# Burst and steady growth on reopening sites

A model hafnium amide surface at 350 °C starts with all sites free. A free site adsorbs at constant rate $a$. An adsorbate decomposes at constant rate $d$, leaves its hafnium in the film and opens one fresh site. Nothing desorbs. Let $\theta$ be the occupied fraction and $U$ the hafnium uptake per site:

$$\dot\theta=a(1-\theta)-d\theta,\qquad \dot U=a(1-\theta).$$

With $k=a+d$, the first equation gives $\theta=(a/k)(1-e^{-kt})$. Integrating the second gives

$$U=\underbrace{\frac{ad}{k}t}_{\text{steady}}+\underbrace{\frac{a^2}{k^2}\left(1-e^{-kt}\right)}_{\text{burst}}.$$

## Dimensions

**Predict:** how many dimensionless groups control $U$?

Two: $\tau=at$ and $\delta=d/a$. Then

$$U=\frac{\delta\tau}{1+\delta}+\frac{1-e^{-(1+\delta)\tau}}{(1+\delta)^2}.$$

Doubling both rates and halving the time leaves $U$ unchanged.

## Short and long times

**Predict:** does decomposition enter the first correction at short times?

Expand the exponential:

$$U=at-\frac{a^2t^2}{2}+\frac{a^2(a+d)t^3}{6}+\dots$$

It does not: $d$ first appears at third order, because sites must fill before they can reopen.

For $kt\gg1$,

$$U=\frac{ad}{k}t+\frac{a^2}{k^2}-\frac{a^2}{k^2}e^{-kt}.$$

The early line $at$ meets the late line, which omits the exponential, at $t=1/k$.

## Small and large rates

**Predict:** which rate limits steady growth when the two differ greatly?

The slower one, since $ad/k$ tends to the smaller rate. Expanding $U$ in one rate, with the other rate and $t>0$ fixed, gives:

| Limit | Leading term and first correction |
|---|---|
| $d\to0$ | $1-e^{-at}+d\left[t(1+e^{-at})-2(1-e^{-at})/a\right]$ |
| $d\to\infty$ | $at-a^2t/d$ |
| $a\to0$ | $at-a^2\left[t/d-(1-e^{-dt})/d^2\right]$ |
| $a\to\infty$ | $1+dt-d(dt+2)/a$ |

The crossovers follow by equating neighbouring leading terms:

- Varying $d$ with $at\gg1$: $U\approx1$ changes to $dt$ at $d\sim1/t$, then to $at$ at $d\sim a$.
- Varying $a$ with $dt\ll1$: $at$ changes to $1$ at $a\sim1/t$.
- Varying $a$ with $dt\gg1$: $at$ changes to $dt$ at $a\sim d$.

## When does steady growth overtake the burst?

**Predict:** must there be a crossing at $t>0$?

Put $x=kt$. The two parts are equal when

$$\frac{d}{a}x=1-e^{-x}.$$

Since $1-e^{-x}<x$ for $x>0$, the steady part leads throughout if $d\ge a$. If $d<a$, the burst leads first and one crossing follows. For $d\ll a$ it lies at $x\approx a/d$, or

$$t_\times\approx\frac{a}{d(a+d)}.$$

## Numbers for the model

Take assumed rates $a=$ 2 s⁻¹ and $d=$ 0.02 s⁻¹ at this temperature. The relaxation time is $1/k=$ 0.495 s, the full burst is 0.980 per site, and the steady rate is 0.0198 s⁻¹ per site.

**Predict:** which part leads at each exposure below?

| Time (s) | Burst part | Steady part | $U$ |
|---|---|---|---|
| 0.1 | 0.179 | 0.00198 | 0.181 |
| 5 | 0.980 | 0.0990 | 1.08 |
| 500 | 0.980 | 9.90 | 10.9 |

The burst leads in the first two rows and steady growth in the third. The crossing lies between them, at $t_\times=$ 49.5 s.

The plot below shows the two parts and their sum $U$ against time, with $a=$ 2 s⁻¹ and $d=$ 0.02 s⁻¹ held fixed. The burst part rises first and levels off after a few relaxation times $1/k$, which leaves a shoulder in $U$. The steady part keeps growing, crosses the burst part at $t_\times$ and then carries the total.

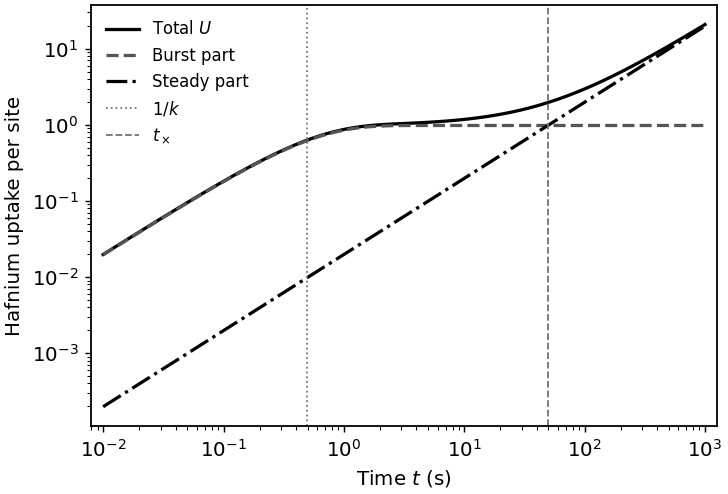

